## Reading a source inductance from turn-on transients

**Student:** I have turn-on records of a wire-bonded lateral Ga₂O₃ MOSFET. How can drain current reveal an inductance in the source lead?

**Lecturer:** Through the gate loop. The values below were made for this exercise and rounded as data are. The drive steps to 10 V, and the threshold is $V_{th}=$ 2 V. After onset, the current approaches a plateau $I_\infty=$ 8.2 A exponentially, with time constant $\tau$.

| Total gate-loop resistance $R_g$ (Ω) | $\tau$ (ns) |
|---|---|
| 5 | 4.1 |
| 15 | 6.3 |
| 25 | 8.3 |

The standard uncertainties are 0.1 ns for each $\tau$, 0.1 A for $I_\infty$ and 0.1 V for $V_{th}$. Their errors are independent; $R_g$ and the drive voltage are taken as exact. We seek the transconductance $g_m$, the input capacitance $C_{iss}$ and the common-source inductance $L_s$.

**Student:** Why should the current be exponential?

**Lecturer:** Take a linear channel, $I=g_m(V_{gs}-V_{th})$ above threshold, with constant $g_m$ and $C_{iss}$. The load current exceeds $I_\infty$, so the drain stays clamped, and I take the gate current as $C_{iss}\,dV_{gs}/dt$. I neglect that gate current in $L_s$, but keep it in $R_g$. With $V_{gs}$ measured at the chip and the drive voltage $V_d$ measured from the outer end of $L_s$, the gate loop gives

$$V_d=R_gC_{iss}\frac{dV_{gs}}{dt}+V_{gs}+L_s\frac{dI}{dt}.$$

Since $dV_{gs}/dt=(dI/dt)/g_m$,

$$\frac{dI}{dt}=\frac{V_d-V_{gs}}{L_s+R_gC_{iss}/g_m}.$$

Set $t=0$ when $V_{gs}=V_{th}$, with the drive already at $V_d$, and write $V_0=V_d-V_{th}>0$. Then

$$I=g_mV_0\left(1-e^{-t/\tau}\right),\qquad \tau=R_gC_{iss}+g_mL_s.$$

**Student:** One time constant contains three unknowns. You can't separate them.

**Lecturer:** Not from one record. But the plateau gives $g_m=I_\infty/V_0$, and $\tau$ is a straight line in $R_g$. Using the outer records, labelled 1 and 2,

$$C_{iss}=\frac{\tau_2-\tau_1}{R_2-R_1},\qquad b=g_mL_s=\frac{R_2\tau_1-R_1\tau_2}{R_2-R_1},\qquad L_s=\frac{bV_0}{I_\infty}.$$

Hence $g_m=$ 1.02 S, $C_{iss}=$ 210 pF and $b=$ 3.05 ns. The inductance is $L_s=$ 2.98 nH.

**Student:** Any two points fit a line. That proves nothing.

**Lecturer:** That's why I held back the middle record. Its resistance is the mean of the other two, so the line predicts $\tau=(\tau_1+\tau_2)/2=$ 6.20 ns. The reading differs by 0.10 ns. The difference has standard uncertainty $u_\tau\sqrt{1+1/2}=$ 0.12 ns, so the reading agrees with the line within one standard uncertainty.

Compare the three recorded time constants with the line $\tau=R_gC_{iss}+b$ through the outer two, drawn with $C_{iss}=$ 210 pF and $b=$ 3.05 ns held fixed. The middle record lies close to the line. Continued below the smallest resistance used, 5 Ω, the line meets $R_g=0$ at the height $b$, well above zero.

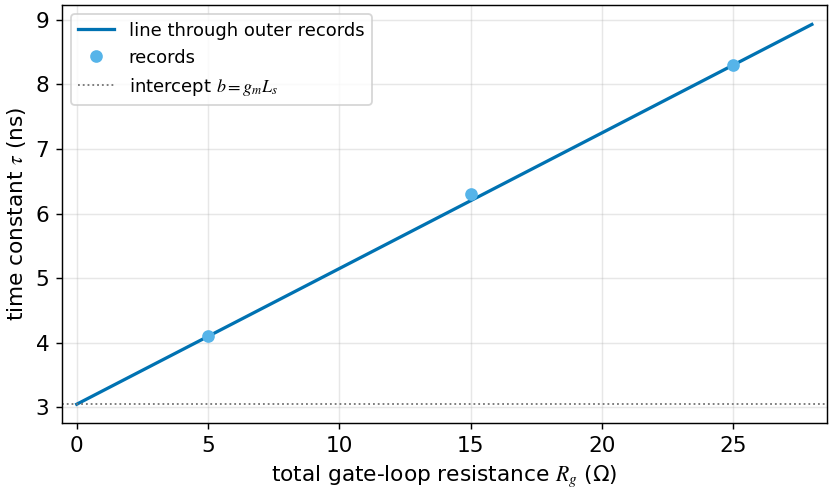

**Student:** Then $L_s$ is as good as the time constants?

**Lecturer:** No, we extrapolated to $R_g=0$. Differentiating $b$ gives the weights $R_2/(R_2-R_1)$ and $-R_1/(R_2-R_1)$, so

$$u_b=u_\tau\frac{\sqrt{R_1^2+R_2^2}}{R_2-R_1}.$$

To first order, the product formula for $L_s$ then gives

$$\left(\frac{u_L}{L_s}\right)^2=\left(\frac{u_b}{b}\right)^2+\left(\frac{u_I}{I_\infty}\right)^2+\left(\frac{u_{V_{th}}}{V_0}\right)^2.$$

The three relative terms are 4.2%, 1.2% and 1.2%. The intercept dominates, and $L_s=$ 2.98 ± 0.13 nH.

For the other parameters, $u_C=\sqrt2\,u_\tau/(R_2-R_1)=$ 7.1 pF. The relative uncertainty of $g_m$ combines the last two terms in quadrature, giving $u_g=$ 0.018 S.

**Student:** Suppose I forgot some resistance inside the gate.

**Lecturer:** If the true resistance is $R_g+r$, the line becomes

$$\tau=R_gC_{iss}+(g_mL_s+rC_{iss}).$$

Its slope is unchanged, but the inferred inductance is too large by $rC_{iss}/g_m$. An assumed omission of 1 Ω adds 0.20 nH, more than $u_L$. Repeating these records can't remove that error, because $r$ and $L_s$ enter the same intercept.

**Student:** Fine, I'll count all the resistance. Then I'll reduce it until the current rises as fast as I like.

**Lecturer:** The inductance stops you. During the rise $V_{gs}\ge V_{th}$, so the slope is greatest at onset:

$$\left.\frac{dI}{dt}\right|_{0}=\frac{V_0}{L_s+R_gC_{iss}/g_m}<\frac{V_0}{L_s}\qquad(R_g>0).$$

At 5 Ω the onset slope is $I_\infty/\tau_1=$ 2 A/ns. The ceiling is 2.69 A/ns.

**Student:** And its error combines those of $V_0$ and $L_s$?

**Lecturer:** Not as independent errors: $L_s$ was computed from $V_0$. Substitution gives $V_0/L_s=I_\infty/b$, so the threshold error cancels. Therefore

$$\frac{u_S}{S}=\sqrt{\left(\frac{u_b}{b}\right)^2+\left(\frac{u_I}{I_\infty}\right)^2},\qquad S=\frac{V_0}{L_s}.$$

The inferred limit for this drive and this model is 2.69 ± 0.12 A/ns.